\section*{Conventions}

An fcc crystal holds A and B atoms. The variable $s_i$ is $+1$ on a site occupied by A and $-1$ on a site occupied by B, and $x$ is the atomic fraction of B. The lattice is large and periodic, the atoms sit on its ideal sites, and all configurations have the same volume per atom. All energies are per atom.

For $k=1,2,3,4$ the correlation $\xi_k$ is the mean of the product of the $s_i$ over all clusters of $k$ sites that are mutual nearest neighbours: points, pairs, triangles and tetrahedra. The empty cluster has $\xi_0=1$. The energy is assumed to have the form
\begin{equation}
E=\sum_{k=0}^{4}J_k\,\xi_k ,
\label{ce}
\end{equation}
where $J_k$ includes the number of clusters of type $k$ per atom.

\section*{Problem 1: Geometry of the tetrahedra}

(a) Show that each nearest-neighbour tetrahedron has one site on each of the four simple cubic sublattices of the fcc lattice.
(b) Find how many tetrahedra share a given pair, a given triangle and a given site.

\textbf{Solution.}
(a) In units of the cubic edge $a$, the sublattices start at $(0,0,0)$, $(0,\tfrac12,\tfrac12)$, $(\tfrac12,0,\tfrac12)$ and $(\tfrac12,\tfrac12,0)$. Two sites of one sublattice are at least $a$ apart, whereas nearest neighbours are $a/\sqrt2$ apart. The four sites of a tetrahedron therefore lie on four different sublattices, one on each.

(b) Take the pair $(0,0,0)$ and $(\tfrac12,\tfrac12,0)$. Its common nearest neighbours are $(\tfrac12,0,\pm\tfrac12)$ and $(0,\tfrac12,\pm\tfrac12)$. Among these four sites, two are nearest neighbours of each other if their third coordinates agree, and not otherwise. The pair thus belongs to 2 tetrahedra. A triangle consists of the pair and one of the four sites, and that site has one partner, so a triangle belongs to 1 tetrahedron. By the symmetry of the lattice these counts hold for every pair and triangle.

A site has 12 neighbours, hence 12 pairs, which give $12\times2=24$ combinations of a pair with a tetrahedron. Each tetrahedron at the site is counted three times, once for each of its pairs there. A site therefore belongs to $24/3=8$ tetrahedra.

Since all clusters of one type lie in equally many tetrahedra, $\xi_k$ can be found by averaging first within each tetrahedron and then over all tetrahedra.

\section*{Problem 2: Correlations of the ordered structures}

Let $\varphi_k(n)$ be the mean product over the $\binom4k$ clusters of $k$ sites in a tetrahedron with $n$ B atoms. Find the correlations of A, A$_3$B in L1$_2$, AB in L1$_0$, AB$_3$ in L1$_2$, and B.

\textbf{Solution.}
Expanding the product of $(1+s_it)$ over the four sites collects every cluster once, so
\begin{equation}
\sum_{k=0}^{4}\binom4k\varphi_k(n)\,t^k=(1+t)^{4-n}(1-t)^n .
\label{gen}
\end{equation}

In L1$_2$ one sublattice holds the minority species; in L1$_0$ two sublattices hold A and two hold B. By Problem 1(a), every tetrahedron of a given structure then has the same $n$, namely $n=0,1,2,3,4$ in the order listed, and $\xi_k=\varphi_k(n)$.

For $n=1$ the right side of \eqref{gen} is $1+2t-2t^3-t^4$. Division by the binomial coefficients $1,4,6,4,1$ gives $(1,\tfrac12,0,-\tfrac12,-1)$. For $n=2$ it is $1-2t^2+t^4$, which gives $(1,0,-\tfrac13,0,1)$. Exchanging A and B reverses the sign of the odd correlations. With rows $n=0,\dots,4$ and columns $k=0,\dots,4$,
\begin{equation}
M=\begin{pmatrix}
1&1&1&1&1\\
1&\tfrac12&0&-\tfrac12&-1\\
1&0&-\tfrac13&0&1\\
1&-\tfrac12&0&\tfrac12&-1\\
1&-1&1&-1&1
\end{pmatrix}.
\label{matrix}
\end{equation}

\section*{Problem 3: Energy of an arbitrary configuration}

Let $E_n$ be the energy of the structure whose tetrahedra all hold $n$ B atoms, and let $w_n$ be the fraction of tetrahedra with $n$ B atoms in an arbitrary configuration.
(a) Express $E$ and $x$ through the $w_n$.
(b) Suppose that $E_{n+1}-E_n$ increases with $n$. Show that no configuration with $x=n/4$ has an energy below $E_n$.

\textbf{Solution.}
(a) By Problem 1(b), $\xi_k=\sum_nw_n\varphi_k(n)$. Inserting this in \eqref{ce} and using $E_n=\sum_kJ_k\varphi_k(n)$ gives
\begin{equation}
E=\sum_{n=0}^{4}w_nE_n,\qquad x=\sum_{n=0}^{4}w_n\frac n4 .
\label{w}
\end{equation}
The second relation holds because every site lies in the same number of tetrahedra.

(b) Join the points $(n/4,E_n)$ by straight lines. Under the stated condition the slopes increase, so the resulting function $g$ is convex. Jensen's inequality and \eqref{w} give
\begin{equation}
g(x)=g\Bigl(\sum_nw_n\frac n4\Bigr)\le\sum_nw_n\,g\Bigl(\frac n4\Bigr)=E .
\end{equation}
At $x=n/4$ the left side is $E_n$.

\section*{Problem 4: The Connolly--Williams inversion}

Five structure energies determine the five interactions. Solve $E_n=\sum_kM_{nk}J_k$ for the $J_k$.

\textbf{Solution.}
Consider the $2^4$ occupations of one tetrahedron. The product of the $s_i$ over a set of sites $S$, times the product over a set $S'$, sums to $2^4$ over all occupations if $S=S'$. If the sets differ, some site contributes a single factor $s_i$, whose two values cancel, and the sum is zero. Now $\varphi_k$ is the average over $\binom4k$ sets, and $\binom4n$ occupations have $n$ B atoms. Hence
\begin{equation}
\sum_{n=0}^{4}\binom4n\varphi_k(n)\varphi_l(n)=\frac{2^4}{\binom4k}\,\delta_{kl}.
\label{orth}
\end{equation}
Multiplying $E_n=\sum_lJ_l\varphi_l(n)$ by $\binom4n\varphi_k(n)$ and summing over $n$ gives
\begin{equation}
J_k=\frac1{2^4}\binom4k\sum_{n=0}^{4}\binom4n\varphi_k(n)\,E_n .
\label{inv}
\end{equation}
Written out with the entries of \eqref{matrix},
\begin{equation}
\begin{aligned}
J_0&=\tfrac1{16}(E_0+4E_1+6E_2+4E_3+E_4),\\
J_1&=\tfrac14(E_0+2E_1-2E_3-E_4),\\
J_2&=\tfrac38(E_0-2E_2+E_4),\\
J_3&=\tfrac14(E_0-2E_1+2E_3-E_4),\\
J_4&=\tfrac1{16}(E_0-4E_1+6E_2-4E_3+E_4).
\end{aligned}
\label{js}
\end{equation}

\section*{Problem 5: The random alloy}

Each site is occupied independently, by B with probability $x$ and by A with probability $1-x$. Find the mean energy $E_{\rm random}(x)$ in terms of the five structure energies.

\textbf{Solution.}
The mean of $s_i$ is $(1-x)-x=1-2x$. Independence makes the mean of a product the product of the means, so the mean of $\xi_k$ is $(1-2x)^k$. From \eqref{ce} and \eqref{inv},
\begin{equation}
E_{\rm random}=\frac1{2^4}\sum_{n=0}^{4}\binom4nE_n
\sum_{k=0}^{4}\binom4k\varphi_k(n)(1-2x)^k .
\end{equation}
The inner sum is \eqref{gen} at $t=1-2x$. Since $1+t=2(1-x)$ and $1-t=2x$, it equals $2^4(1-x)^{4-n}x^n$. Therefore
\begin{equation}
E_{\rm random}(x)=\sum_{n=0}^{4}\binom4n x^n(1-x)^{4-n}E_n .
\label{main}
\end{equation}
This agrees with \eqref{w}, because the binomial weights are the probabilities of finding $n$ B atoms in a tetrahedron of independently occupied sites.

\section*{Problem 6: Formation and ordering energies}

Define the formation energies $\varepsilon_n=E_n-(1-\tfrac n4)E_0-\tfrac n4E_4$.
(a) Find the formation energy $\Delta E(x)$ of the random alloy.
(b) Find the ordering energy $O_2=\Delta E(\tfrac12)-\varepsilon_2$.
(c) Check both results for $J_3=J_4=0$.

\textbf{Solution.}
(a) The binomial distribution has mean $4x$, so its average of $n/4$ is $x$. Subtracting $(1-x)E_0+xE_4$ from \eqref{main} thus replaces each $E_n$ by $\varepsilon_n$. With $\varepsilon_0=\varepsilon_4=0$,
\begin{equation}
\Delta E(x)=x(1-x)\bigl[4(1-x)^2\varepsilon_1+6x(1-x)\varepsilon_2+4x^2\varepsilon_3\bigr].
\label{form}
\end{equation}

(b) At $x=\tfrac12$ this is $(2\varepsilon_1+3\varepsilon_2+2\varepsilon_3)/8$, so
\begin{equation}
O_2=\tfrac18(2\varepsilon_1-5\varepsilon_2+2\varepsilon_3).
\label{o2}
\end{equation}

(c) The terms with $J_0$ and $J_1$ are linear in composition and drop out of formation energies. What remains is $\varepsilon_n=J_2[\varphi_2(n)-1]$, hence $\varepsilon_1=\varepsilon_3=-J_2$ and $\varepsilon_2=-\tfrac43J_2$. The bracket in \eqref{form} becomes $-4J_2[(1-x)+x]^2=-4J_2$, so $\Delta E=-4J_2x(1-x)$. The direct route gives the same: $J_2[(1-2x)^2-1]=-4J_2x(1-x)$. Equation \eqref{o2} gives $O_2=J_2/3$, which is the pair energy $J_2\xi_2$ of the random alloy, zero, minus that of L1$_0$, $-J_2/3$.

\section*{Problem 7: The cost of a common volume}

The relaxed elements have volumes per atom $v_A$ and $v_B$ and are brought to a common volume $v$. Treat their elastic energies $u_A$ and $u_B$ as quadratic in the volume change.
(a) Express the bulk modulus $B$ of a cubic crystal through $C_{11}$ and $C_{12}$.
(b) Find the least value of $u_A+u_B$.
(c) Energies are now counted from the relaxed elements, and the energies of the three compounds at $v$ are given. By how much do $u_A$ and $u_B$ change $E_{\rm random}(\tfrac12)$?

\textbf{Solution.}
(a) For equal strains $e$ along the three cube axes, the elastic energy density is $\tfrac32C_{11}e^2+3C_{12}e^2$. The relative volume change is $3e$ to first order, so the density is also $\tfrac12B(3e)^2$. Comparison gives
\begin{equation}
B=\tfrac13(C_{11}+2C_{12}).
\label{bulk}
\end{equation}

(b) With $\kappa_A=B_A/v_A$ and $\kappa_B=B_B/v_B$, the energies are $u_A=\tfrac12\kappa_A(v-v_A)^2$ and $u_B=\tfrac12\kappa_B(v-v_B)^2$. The sum is stationary at $v=(\kappa_Av_A+\kappa_Bv_B)/(\kappa_A+\kappa_B)$. Both coefficients are positive, so this is the minimum, with
\begin{equation}
u_A+u_B=\frac{\kappa_A\kappa_B}{2(\kappa_A+\kappa_B)}(v_A-v_B)^2 .
\label{strain}
\end{equation}

(c) Now $E_0=u_A$ and $E_4=u_B$ instead of zero. Both have weight $1/16$ in \eqref{main} at $x=\tfrac12$, so the energy rises by $(u_A+u_B)/16$.

\section*{Problem 8: A model Ag--Au alloy}

Let A be Ag and B be Au. The model has assumed formation energies of $-45$~meV for Ag$_3$Au in L1$_2$, $-60$~meV for AgAu in L1$_0$ and $-40$~meV for AgAu$_3$ in L1$_2$. In parts (a) to (c) the two elements have equal volumes per atom, and $E_0=E_4=0$.
(a) Find the interactions.
(b) Show that the three compounds have the lowest energy possible at their compositions.
(c) Find the random-alloy and ordering energies at $x=\tfrac14,\tfrac12,\tfrac34$. Find also the temperature $T^*$ at which the random alloy and the perfectly ordered compound have equal free energy. Configurational entropy is the one entropy included.
(d) Let the volumes per atom be an assumed 17.1~\AA$^3$ for Ag and 17.0~\AA$^3$ for Au. Take the compound energies to refer to the common volume of Problem 7(b), and find the change of the random energy at $x=\tfrac12$.

\textbf{Solution.}
(a) Equation \eqref{js} gives
$J_0=-43.8$~meV, $J_1=-2.50$~meV, $J_2=45.0$~meV, $J_3=2.50$~meV and $J_4=-1.25$~meV. The pair term is the largest of $J_1$ to $J_4$ in magnitude. It is positive, so it lowers the energy when $\xi_2$ falls, that is, when unlike neighbours become more frequent.

(b) The successive differences $E_{n+1}-E_n$ are $-45.0$, $-15.0$, $20.0$ and $40.0$~meV. They increase with $n$, so Problem 3(b) applies: no configuration in the model lies below the compound of the same composition.

(c) The random alloy has the entropy per atom
\begin{equation}
S(x)=-k_B\bigl[x\ln x+(1-x)\ln(1-x)\bigr].
\end{equation}
A perfectly ordered compound has a fixed number of equivalent arrangements, so its entropy per atom vanishes in a large crystal. Equal free energies, $\Delta E-T^*S=\varepsilon_n$ at $x=n/4$, require
\begin{equation}
T^*=\frac{\Delta E(n/4)-\varepsilon_n}{S(n/4)} .
\label{tstar}
\end{equation}
Equations \eqref{form} and \eqref{tstar} give

\begin{center}
\begin{tabular}{lcccc}
Compound & $x$ & $\Delta E$ (meV) & $\Delta E-\varepsilon_n$ (meV) & $T^*$ (K)\\
\hline
Ag$_3$Au & $1/4$ & $-33.5$ & $11.5$ & 237\\
AgAu & $1/2$ & $-43.8$ & $16.2$ & 272\\
AgAu$_3$ & $3/4$ & $-31.6$ & $8.36$ & 173
\end{tabular}
\end{center}

The random alloy has a negative formation energy at all three compositions, yet it lies above each compound. The ordering energy is largest for AgAu. Above $T^*$ the random alloy has the lower free energy, so the perfectly ordered compound cannot be the equilibrium state of the model there.

The random alloy lies above the lower bound $g(x)$ of Problem 3(b) at every composition between the pure elements, and the two curves meet only at the ends. The plot shows both energies against the Au fraction $x$ for elements of equal volume per atom, with the compound energies fixed at $-45$, $-60$ and $-40$~meV. The compounds sit at the corners of the bound, and the vertical distance from each to the random-alloy curve is its ordering energy.

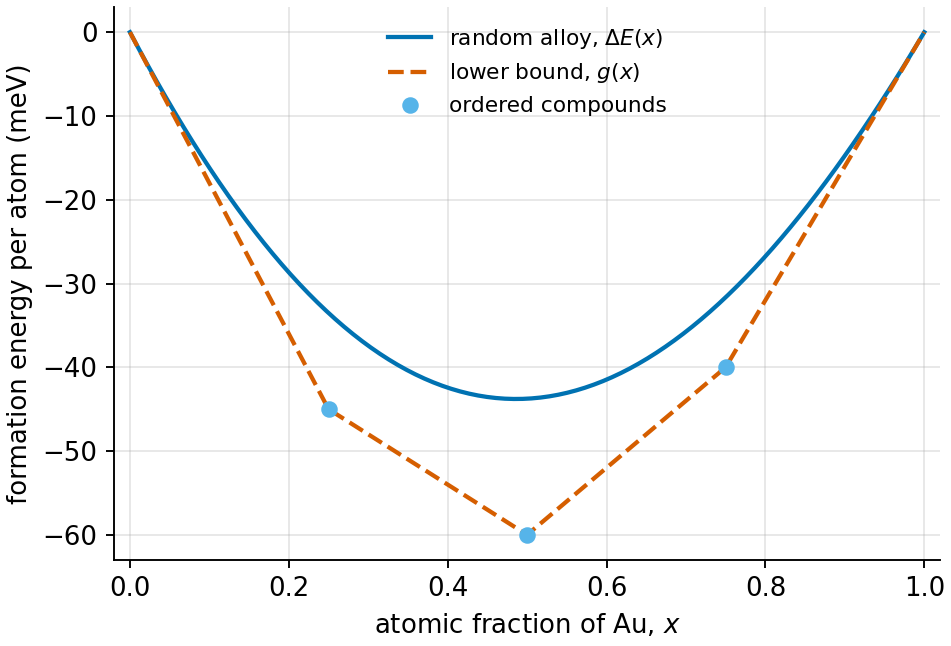

(d) The compiled room-temperature elastic constants (Blaschke) are $C_{11}=123.99$~GPa and $C_{12}=93.67$~GPa for Ag, and $C_{11}=192.44$~GPa and $C_{12}=162.98$~GPa for Au. Equation \eqref{bulk} gives bulk moduli of 104~GPa and 173~GPa. With the assumed volumes, \eqref{strain} gives $u_A+u_B=0.119$~meV. The random energy at $x=\tfrac12$ rises by one sixteenth of this, 0.00741~meV, which is less than a thousandth of the value of $|\Delta E(\tfrac12)|$ in part (c).